## Problem

Mo$^{37+}$ has the nuclear charge number $Z=42$ and five electrons. Treat it as a model ion:

- one configuration, $1s^2\,2s^2\,2p$, one determinant for each $2p_j$;
- all orbitals belong to the bare Coulomb field $V=-Z\alpha\hbar c/r$ of a point nucleus at rest;
- orbital energies and upper components are nonrelativistic; lower components are taken to leading order in $Z\alpha$.

Data: $1/\alpha=137.036$, $E_h=27.2114$ eV, $a_0=52.918$ pm.

Find

1. the interaction due to one transverse photon, and its Breit limit;
2. the contribution of the Breit limit to the interval $\Delta=E(2p_{3/2})-E(2p_{1/2})$;
3. the change of this contribution when the photon frequency is kept.

Conventions: SI units with $e^2/4\pi\varepsilon_0=\alpha\hbar c$ and $E_h=\alpha\hbar c/a_0$. Coulomb gauge. $\boldsymbol\alpha_1,\boldsymbol\alpha_2$ are Dirac matrices, $\alpha$ is the fine-structure constant. $\mathbf r=\mathbf r_1-\mathbf r_2$, $\mathbf n=\mathbf r/r$. PV marks a principal value, which gives the real level shift.

## Solution

### 1. One transverse photon

Electrons go $a\to c$ and $b\to d$, with $\varepsilon_a+\varepsilon_b=\varepsilon_c+\varepsilon_d$. Define the transferred wave number

$$w=\frac{|\varepsilon_a-\varepsilon_c|}{\hbar c}.$$

The coupling is $ec\,\boldsymbol\alpha\cdot\mathbf A$. A mode of wave number $k$ in volume $\mathcal V$ has amplitude $\sqrt{\hbar/2\varepsilon_0ck\mathcal V}$. Second-order perturbation theory has two time orders. Their energy denominators add up to

$$\frac1{\hbar c}\left[\frac1{w-k}-\frac1{w+k}\right]=-\frac{1}{\hbar c}\,\frac{2k}{k^2-w^2}.$$

The result is even in $w$, so the direction of the energy transfer does not matter. Multiply by $e^2c^2\,\hbar/(2\varepsilon_0ck\mathcal V)$ and sum over modes. The polarisation sum is $\delta_{ij}-k_ik_j/k^2$:

$$B(w)=-\alpha\hbar c\;\mathrm{PV}\!\!\int\!\frac{d^3k}{(2\pi)^3}\,\frac{4\pi\,e^{i\mathbf k\cdot\mathbf r}}{k^2-w^2}\left[\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2-\frac{(\boldsymbol\alpha_1\!\cdot\mathbf k)(\boldsymbol\alpha_2\!\cdot\mathbf k)}{k^2}\right].\tag{1}$$

**First term.** The angular integral leaves $\frac{2}{\pi r}\mathrm{PV}\int_0^\infty \frac{k\sin kr}{k^2-w^2}dk$. The half-residues at $k=\pm w$ give $\cos(wr)/r$.

**Second term.** Use

$$\frac1{k^2(k^2-w^2)}=\frac1{w^2}\left[\frac1{k^2-w^2}-\frac1{k^2}\right].$$

Acting on $e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}$, the product $(\boldsymbol\alpha_1\!\cdot\nabla_1)(\boldsymbol\alpha_2\!\cdot\nabla_2)$ gives $+(\boldsymbol\alpha_1\!\cdot\mathbf k)(\boldsymbol\alpha_2\!\cdot\mathbf k)$. Hence

$$B(w)=\alpha\hbar c\left\{-\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2\frac{\cos wr}{r}+(\boldsymbol\alpha_1\!\cdot\nabla_1)(\boldsymbol\alpha_2\!\cdot\nabla_2)\frac{\cos wr-1}{w^2r}\right\}.\tag{2}$$

**Breit limit.** For $wr\to0$,

$$\frac{\cos wr-1}{w^2r}=-\frac r2+\frac{w^2r^3}{24}-\dots$$

On a function of $\mathbf r$, $\nabla_2=-\nabla_1$. With $\partial_i\partial_jr=(\delta_{ij}-n_in_j)/r$ the second term of (2) becomes $+\frac1{2r}[\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\!\cdot\mathbf n)(\boldsymbol\alpha_2\!\cdot\mathbf n)]$. Therefore

$$B(0)=-\frac{\alpha\hbar c}{2r}\left[\boldsymbol\alpha_1\!\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\!\cdot\mathbf n)(\boldsymbol\alpha_2\!\cdot\mathbf n)\right].\tag{3}$$

The next terms of both series carry an extra factor of order $(wr)^2$.

### 2. Energy of $2p_j$ outside closed $s$ shells

The first-order energy of the valence orbital $v$ with a closed shell $b$ is

$$E_v=\sum_{m_b}\left[\langle vb|B(0)|vb\rangle-\langle vb|B(w)|bv\rangle\right],\qquad w=\frac{|\varepsilon_v-\varepsilon_b|}{\hbar c}.$$

Core–core terms do not depend on $j$ and cancel in $\Delta$.

**Current.** To leading order the lower component is $\boldsymbol\sigma\cdot\mathbf p\,\varphi/2mc$. Take $\mathbf k$ along $z$ and $i=x,y$. Then

$$\langle v|\alpha_ie^{ikz}|b\rangle=\frac1{2mc}\langle\varphi_v|e^{ikz}\sigma_i\,\boldsymbol\sigma\!\cdot\!\mathbf p+\boldsymbol\sigma\!\cdot\!\mathbf p\,\sigma_ie^{ikz}|\varphi_b\rangle.$$

Move $\mathbf p$ to the right of $e^{ikz}$ in the second product; this adds $\hbar k\,\sigma_z\sigma_i e^{ikz}$. With $\sigma_i\sigma_j+\sigma_j\sigma_i=2\delta_{ij}$,

$$\langle v|\alpha_ie^{ikz}|b\rangle=\frac1{mc}\langle\varphi_v|e^{ikz}\left(p_i+\tfrac12\hbar k\,\sigma_z\sigma_i\right)|\varphi_b\rangle.\tag{4}$$

The first part is the convection current, the second the spin current.

**Direct term.** Put $v=b$ in (4) and sum over $m_b$. The spin part has zero trace. The convection part is an integral odd in $x$ or $y$. The direct term vanishes.

**Exchange term.** The minus sign of exchange cancels the minus sign of (1). $E_v$ does not depend on $m_v$, so average over $m_v$. The summed squares then do not depend on the direction of $\mathbf k$:

$$E_j=\alpha\hbar c\,\frac2\pi\,\mathrm{PV}\!\!\int_0^\infty\!\!dk\,\frac{k^2}{k^2-w^2}\left(\frac{\hbar}{mc}\right)^2A_j(k),\tag{5}$$

where $(\hbar/mc)^2A_j=\frac1{2j+1}\sum_{m_v,m_b}\sum_{i=x,y}|\langle v|\alpha_ie^{ikz}|b\rangle|^2$.

**Spin sums.** Write $\varphi_v=\sum_a|p_a\rangle\,\omega_a$ with real orbitals $p_x,p_y,p_z$ and spinors $\omega_a$. With real radial functions $R_{2p}$, $R_{ns}$ and the spherical Bessel function $j_1$, define

$$U=\sqrt3\int_0^\infty\! r^2R_{2p}\frac{dR_{ns}}{dr}\frac{j_1(kr)}{kr}\,dr,\qquad W=\frac{\sqrt3\,k}2\int_0^\infty\! r^2R_{2p}R_{ns}\,j_1(kr)\,dr.$$

Both have the dimension 1/length. The angular integrals give $-i\hbar U$ for the operator $e^{ikz}p_i$ between the orbitals $p_i$ and $ns$, and $2iW/k$ for $e^{ikz}$ between $p_z$ and $ns$. With the spinor $\chi$ of the $s$ electron, (4) is

$$-\frac{i\hbar}{mc}\left[U\,\omega_i^\dagger-W\,\omega_z^\dagger\sigma_z\sigma_i\right]\chi .$$

In this basis $(\mathbf l\cdot\mathbf s)_{ab}=\frac12(\delta_{ab}-\sigma_a\sigma_b)$, with $\mathbf l,\mathbf s$ in units of $\hbar$. Its eigenvalues are $\frac12$ for $j=\frac32$ and $-1$ for $j=\frac12$. So the projectors are

$$\sum_{m}\omega_a\omega_b^\dagger=\tfrac13\sigma_a\sigma_b\;\;(j=\tfrac12),\qquad \delta_{ab}-\tfrac13\sigma_a\sigma_b\;\;(j=\tfrac32).$$

For each $i$ the traces are $\frac23(U-W)^2$ for $j=\frac12$ and $2(U^2+W^2)-\frac23(U-W)^2$ for $j=\frac32$. Sum over two values of $i$, divide by $2j+1$:

$$A_{1/2}=\tfrac23(U-W)^2,\qquad A_{3/2}=\tfrac23(U^2+UW+W^2),$$

$$A_{3/2}-A_{1/2}=2UW.\tag{6}$$

The squares cancel. The transverse-photon contribution to $\Delta$ comes from the interference of convection and spin currents.

### 3. Scaling and form factors

Put $r=a_0x/Z$, $k=Zq/a_0$, $w=Z\eta/a_0$, $U=Zu/a_0$, $W=Zs/a_0$. With $\hbar/mc=\alpha a_0$, (5) and (6) give for the shell $ns$

$$\boxed{\;\delta_n=\alpha^2Z^3E_h\,C_n(\eta_n),\qquad C_n(\eta)=\frac4\pi\,\mathrm{PV}\!\!\int_0^\infty\frac{q^2\,u_ns_n}{q^2-\eta^2}\,dq\;}\tag{7}$$

In scaled units

$$R_{1s}=2e^{-x},\quad R_{2s}=\frac{1-x/2}{\sqrt2}e^{-x/2},\quad R_{2p}=\frac{x}{2\sqrt6}e^{-x/2}.$$

All radial integrals follow from

$$\int_0^\infty x^2e^{-\lambda x}j_1(qx)\,dx=\frac{2q}{(\lambda^2+q^2)^2}$$

and its derivatives with respect to $\lambda$. For $1s$, $\lambda=\frac32$:

$$u_1=-\frac{\sqrt2}{(q^2+9/4)^2},\qquad s_1=\frac{3\sqrt2\,q^2}{(q^2+9/4)^3}.$$

For $2s$, $\lambda=1$:

$$u_2=-\frac{q^2}{2(1+q^2)^3},\qquad s_2=\frac{3q^2(q^2-1)}{2(1+q^2)^4}.$$

### 4. Breit limit

Set $\eta=0$ in (7):

$$C_1(0)=-\frac{24}\pi\int_0^\infty\frac{q^2\,dq}{(q^2+9/4)^5}=-\frac{15}{32}\left(\frac23\right)^7=−0.02743,$$

$$C_2(0)=-\frac3\pi\int_0^\infty\frac{q^4(q^2-1)}{(1+q^2)^7}\,dq=\frac3{2^{10}}=0.002930.$$

**Check in position space.** With $\int_0^\infty j_1(qx)j_1(qy)\,dq=\frac\pi6\,x_</x_>^2$, where $x_<,x_>$ are the smaller and the larger of $x,y$,

$$C_n(0)=\int_0^\infty\!\!\int_0^\infty xR_{2p}(x)R_{ns}'(x)\;y^2R_{2p}(y)R_{ns}(y)\,\frac{x_<}{x_>^2}\,dx\,dy .$$

This double integral returns the same two values.

**Numbers.** The energy scale is

$$\alpha^2Z^3E_h=107.4\ \text{eV}.$$

Then

- $1s^2$: $\delta_1=-2.95$ eV
- $2s^2$: $\delta_2=0.315$ eV
- sum: $\delta_B=-2.63$ eV

The exchange with $1s^2$ narrows the interval; the exchange with $2s^2$ widens it.

**Comparison with the one-electron interval.** In the same field the spin–orbit operator is $\frac{Z\alpha\hbar c}{2}\left(\frac{\hbar}{mc}\right)^2\frac{\mathbf l\cdot\mathbf s}{r^3}$. With $\langle r^{-3}\rangle=Z^3/24a_0^3$ and the difference $\frac32$ of the two eigenvalues of $\mathbf l\cdot\mathbf s$,

$$\Delta_1=\frac{\alpha^2Z^4E_h}{32}=140.9\ \text{eV},\qquad \frac{\delta_B}{\Delta_1}=−1.87\,\%.$$

### 5. Photon frequency kept

**$2s^2$.** In the model $\varepsilon_{2s}=\varepsilon_{2p}$, so $\eta_2=0$ and $\delta_2$ keeps its value.

**$1s^2$.** The energy transfer is

$$\varepsilon_{2p}-\varepsilon_{1s}=\tfrac38Z^2E_h=18.0\ \text{keV},$$

so $w=91.2$ nm$^{-1}$. The orbital length is $a_0/Z=1.26$ pm. Their product is

$$\eta_1=\frac{wa_0}{Z}=\tfrac38Z\alpha=0.115.$$

To do the integral, use $\mathrm{PV}\int_0^\infty dq/(q^2-\eta^2)=0$. Partial fractions then give

$$\mathrm{PV}\!\!\int_0^\infty\frac{q^2\,dq}{(q^2-\eta^2)(q^2+\mu)}=\frac{\pi\sqrt\mu}{2(\mu+\eta^2)}.$$

Next,

$$\frac{q^4}{(q^2-\eta^2)(q^2+\mu)}=\frac{q^2}{q^2-\eta^2}-\frac{\mu\,q^2}{(q^2-\eta^2)(q^2+\mu)}.$$

Four derivatives with respect to $\mu$ remove the first term on the right and turn $(q^2+\mu)^{-1}$ into $24(q^2+\mu)^{-5}$. Insert this in (7):

$$C_1(\eta)=\frac12\,\frac{\partial^4}{\partial\mu^4}\left.\frac{\mu^{3/2}}{\mu+\eta^2}\right|_{\mu=9/4}.\tag{8}$$

At $\eta=0$ it returns the value of section 4. Expansion in $\eta$ gives

$$\frac{C_1(\eta)}{C_1(0)}=1+\frac{7\eta^2}{\mu}+O(\eta^4)=1+\frac7{16}(Z\alpha)^2+O\left((Z\alpha)^4\right).\tag{9}$$

This is the order $(wr)^2\sim(Z\alpha)^2$ found from the operator.

**Numbers.** The full expression (8) changes $\delta_1$ by the relative amount $3.90\,\%$. The leading term of (9) alone gives $4.11\,\%$.

The leading term of (9) lies above the full expression (8), and the gap between them widens as the nuclear charge grows. The curves give the relative change of $\delta_1$ when the photon frequency is kept, as a function of $Z$, with the configuration and the bare Coulomb orbitals of the model retained. The vertical line marks the ion treated here, $Z=42$.

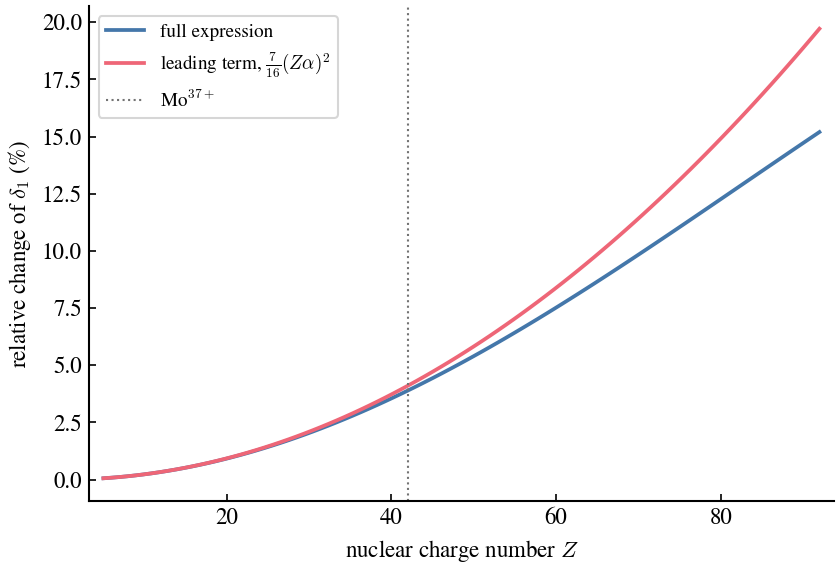

| Contribution to $\Delta$ | $w=0$, in eV | $w$ kept, in eV |
|---|---|---|
| exchange with $1s^2$ | −2.95 | −3.06 |
| exchange with $2s^2$ | 0.315 | 0.315 |
| sum | −2.63 | −2.75 |

Retardation shifts the interval by $-115$ meV. It has the sign of the $1s^2$ term and makes the narrowing larger.

**What the shift contains.** The lower component without expansion is

$$\left[1+\frac{\varepsilon-V}{2mc^2}\right]^{-1}\frac{\boldsymbol\sigma\cdot\mathbf p}{2mc}\,\varphi,$$

with $\varepsilon$ measured from the rest energy. At $r\sim a_0/Z$ the bracket differs from 1 by terms of order $(Z\alpha)^2$. These were dropped. The shift of $-115$ meV is therefore the effect of the photon frequency at fixed orbitals, not the whole correction of relative order $(Z\alpha)^2$.

**Result for the model ion.** The transverse photon contributes $-2.63$ eV to the $2p$ interval in the Breit limit, and $-2.75$ eV with the photon frequency kept.